# Word-line creep-up after a read: comments on the derivation

**The claim.** After a read, the word lines of a string fall together to zero. A programmed cell of threshold $V_{th}>0$ cuts off the channel on the way down, and the channel ends at $-g_cV_{th}$. The word lines are then left floating. While the channel recovers to zero, they rise by

$$\Delta V_W=g_w\,g_c\,V_{th}.$$

Here $g_c$ is the coupling ratio of the channel and $g_w$ that of a word line. The comments below supply the premises and the steps.

## Comment 1. On "the string": what is connected to what

All potentials are measured from the bit line, which is held at 0 V. The select transistor at the bit-line end conducts; the one at the source end is off throughout. Next to the bit-line end sits the programmed cell, called the blocking cell. Between it and the source-side select transistor lies the channel section of interest, controlled by $n$ word lines. Its cells are erased, with thresholds below zero.

A cell conducts if its gate lies more than its threshold above the lower of the two channel potentials beside it. Otherwise it is off. This switching is taken as abrupt.

Each word line crosses $m$ such strings, all in the same state until Comment 7. The capacitances are constant:

- $c$ between one word line and one channel section;
- $C_b$ between one channel section and bodies at fixed potential;
- $C_r$ between one word line and bodies at fixed potential;
- $C_k$ between neighbouring word lines of the section.

The word line of the blocking cell falls with the others and stays at zero afterwards. Its capacitances to the section and to the other word lines are set to zero. Trapped charge does not change during the sequence.

With $V_W$ for the common word-line potential and $V_c$ for the channel potential, the charge of one channel section is

$$Q_c=nc\,(V_c-V_W)+C_bV_c+\text{const}.$$

The constant holds the threshold offsets and the trapped charge. It cancels in every difference taken below.

## Comment 2. On "when falling word lines reach $V_{th}$": why the read voltage drops out

The word lines start from a pass voltage above $V_{th}$. As long as $V_W>V_{th}$, the blocking cell conducts and links the section to the bit line. The fall is taken as slow enough for this path to hold $V_c=0$. The charge $Q_c$ changes during this part, because electrons leave through the bit line, but the potential does not.

At $V_W=V_{th}$ the blocking cell turns off. The source end is already closed, so the section is isolated with

$$V_W=V_{th},\qquad V_c=0 .$$

This is the starting point for the coupling. The pass voltage does not appear in it, so the final result cannot depend on the pass voltage.

## Comment 3. On "drives it to $-g_cV_{th}$": the charge balance

The rest of the fall is taken as fast compared with leakage, so $Q_c$ is constant. Equating its value at isolation with its value at a later $V_W$ gives

$$nc\,(0-V_{th})=nc\,(V_c-V_W)+C_bV_c .$$

Collecting the terms in $V_c$,

$$(nc+C_b)\,V_c=nc\,(V_W-V_{th}),$$

and therefore

$$V_c=g_c\,(V_W-V_{th}),\qquad g_c=\frac{nc}{nc+C_b}.$$

At $V_W=0$ the channel stands at $V_c=-g_cV_{th}$.

The ratio $g_c$ contains all $n$ word lines because all of them fall. If one line alone fell by $\delta$ while the others were held, the same balance would move the channel by $-c\,\delta/(nc+C_b)=-g_c\,\delta/n$.

## Comment 4. On "isolated": does the cell stay off?

The channel falls below the bit line, so the section becomes the lower side of the blocking cell. A falling source potential tends to turn a cell on again, and this has to be checked. The gate voltage in excess of the threshold is

$$V_W-V_c-V_{th}=V_W-g_c(V_W-V_{th})-V_{th}=(1-g_c)(V_W-V_{th}).$$

Since $g_c<1$ and $V_W\le V_{th}$, this is never positive. The cell stays off during the whole fall.

The erased cells inside the section must conduct, so that the section has one potential. Their gate-to-channel voltage is

$$V_W-V_c=(1-g_c)V_W+g_cV_{th}>0 ,$$

which exceeds their negative thresholds. The single variable $V_c$ is thus consistent with the premises.

## Comment 5. On "the word lines then float": which charge is conserved

At $V_W=0$ the drivers are disconnected. From now on the charge of each word line is constant, while the charge of the channel changes through leakage. The roles of Comment 3 are exchanged.

For word line $i$, with potential $V_i$, the charge is

$$Q_i=mc\,(V_i-V_c)+C_rV_i+C_k\sum_{j}(V_i-V_j)+\text{const},$$

where $j$ runs over the neighbours of $i$ within the section. Let the channels change by $\Delta V_c$. Setting $\Delta Q_i=0$ gives

$$(mc+C_r)\,\Delta V_i+C_k\sum_j(\Delta V_i-\Delta V_j)=mc\,\Delta V_c .$$

If all $\Delta V_i$ are equal, the sum vanishes and every line obeys the same equation:

$$\Delta V_W=g_w\,\Delta V_c,\qquad g_w=\frac{mc}{mc+C_r}.$$

This is the sole solution. The difference of two solutions would satisfy the equations with a zero right side. Multiplying each by its $\Delta V_i$ and adding them gives $(mc+C_r)\sum_i\Delta V_i^2$ plus $C_k$ times a sum of squared neighbour differences, and this total can be zero only if every $\Delta V_i$ is zero.

So $C_k$ drops out of $g_w$: lines that rise together exchange no charge through their mutual capacitance. The two ratios also count different things. In $g_c$, one channel faces $n$ word lines; in $g_w$, one word line faces $m$ channels.

## Comment 6. On "they rise by $g_wg_cV_{th}$": joining the two steps

The channel recovers from $-g_cV_{th}$ to zero, so $\Delta V_c=+g_cV_{th}$. Since the word lines start from zero, their final potential is

$$V_W=g_w\,g_c\,V_{th}.$$

The sign is positive because the channel moves upward during the recovery. The downward movement of the channel did not shift the word-line potential, since the drivers then fixed it; it changed the word-line charge.

The stored charge shows the same thing. At release, a word line at zero faces $m$ channels at $-g_cV_{th}$ and carries the charge $mc\,g_cV_{th}$, apart from the constant. At the end the channels are back at zero and the neighbouring word lines have risen equally, so this charge sits on $mc+C_r$. The quotient is $g_wg_cV_{th}$.

The blocking cell stays off here too. Its gate is at zero and the channel is no lower than $-g_cV_{th}$, so its gate-to-channel voltage is at most $g_cV_{th}<V_{th}$. For the erased cells, let the channel have risen by $u$, with $0\le u\le g_cV_{th}$. Their gate-to-channel voltage is $g_cV_{th}-(1-g_w)u\ge g_wg_cV_{th}>0$, so they keep conducting.

## Comment 7. On the unspoken "all strings": a mixed block

Suppose that $p$ of the $m$ strings have a blocking cell, while the others have an erased cell in its place. The channels of those others stay linked to the bit line at 0 V. They still load the word line with their capacitance, but they do not lift it. The charge balance becomes

$$(mc+C_r)\,\Delta V_W=pc\,g_cV_{th},$$

so that

$$\Delta V_W=\frac{p}{m}\,g_w\,g_c\,V_{th}.$$

The creep-up is proportional to the fraction of blocked strings. The formula of the claim is the case $p=m$.

## Comment 8. On "while the channel recovers": the time course

The final rise needs no model of the leakage, because it follows from the end points. The time course does. Let every string be blocked again, and let each section leak to 0 V through a constant conductance $G$. The current into the section is $-GV_c$.

**Floating word lines.** With $dV_W=g_w\,dV_c$, the channel charge obeys

$$\left[nc(1-g_w)+C_b\right]\frac{dV_c}{dt}=-GV_c .$$

The channel potential decays exponentially with the time constant

$$\tau=\frac{nc(1-g_w)+C_b}{G},$$

and, counting $t$ from the release,

$$V_W(t)=g_wg_cV_{th}\left(1-e^{-t/\tau}\right).$$

**Word lines held at zero.** Now $dV_W=0$, and the time constant is $\tau_0=(nc+C_b)/G$. Since $nc=g_c(nc+C_b)$, the two are related by

$$\tau=(1-g_cg_w)\,\tau_0 .$$

The floating word lines follow the channel, so less charge is needed for the same change of $V_c$, and the recovery is faster.

**Held first, then released.** If the drivers hold zero for a time $t_h$ after the fall, the channel has reached $-g_cV_{th}e^{-t_h/\tau_0}$ at release. What remains of its recovery lifts the word lines by

$$\Delta V_W=g_wg_cV_{th}\,e^{-t_h/\tau_0}.$$

The claim is the case $t_h=0$.

## Comment 9. A string isolated by a cell with a threshold of 2 V

The model block has an assumed 100 word lines per section and an assumed 100000 strings per word line. The remaining capacitances are also assumed: $C_b=$ 25 $c$ and $C_r=$ 150000 $c$. All strings are blocked. The results belong to this model.

| Step | Formula | Value |
|---|---|---|
| Channel coupling ratio | $nc/(nc+C_b)$ | 0.800 |
| Word-line coupling ratio | $mc/(mc+C_r)$ | 0.400 |
| Channel after the fall | $-g_cV_{th}$ | −1.60 V |
| Final word-line rise, released at once | $g_wg_cV_{th}$ | 0.640 V |
| Final rise after a hold of 3 $\tau_0$ | $g_wg_cV_{th}e^{-t_h/\tau_0}$ | 0.0319 V |

Released at once, the word lines creep from zero to 0.640 V, which is below the threshold of the blocking cell.

The floating word lines rise towards $g_wg_cV_{th}$ as the channel recovers to zero, and the channel recovers faster than it does with the word lines held at zero. The potentials are plotted against the time after the fall in units of $\tau_0$, with $V_{th}=$ 2 V, $g_c=$ 0.800 and $g_w=$ 0.400 held fixed.

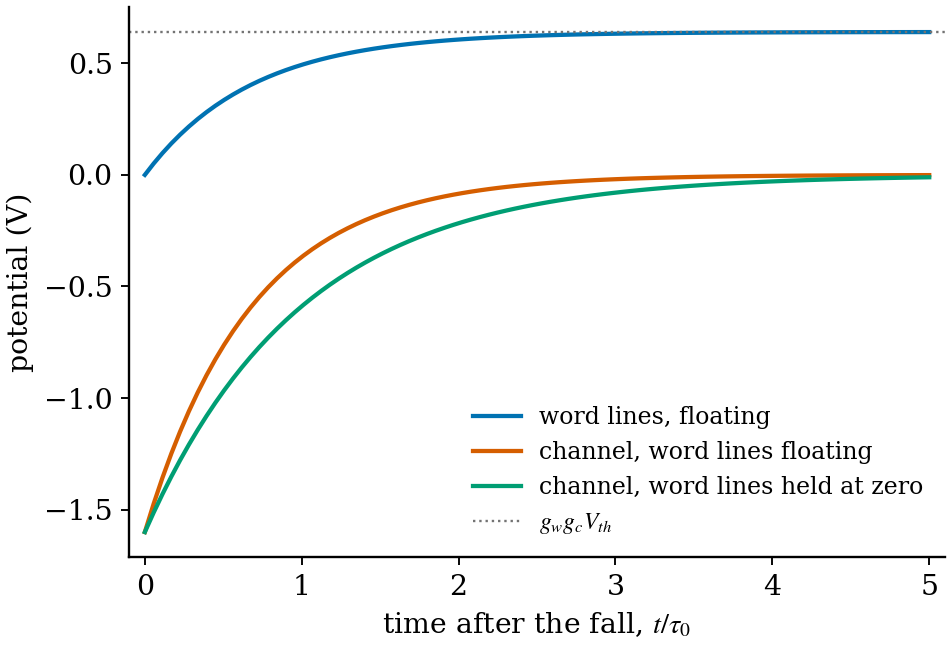

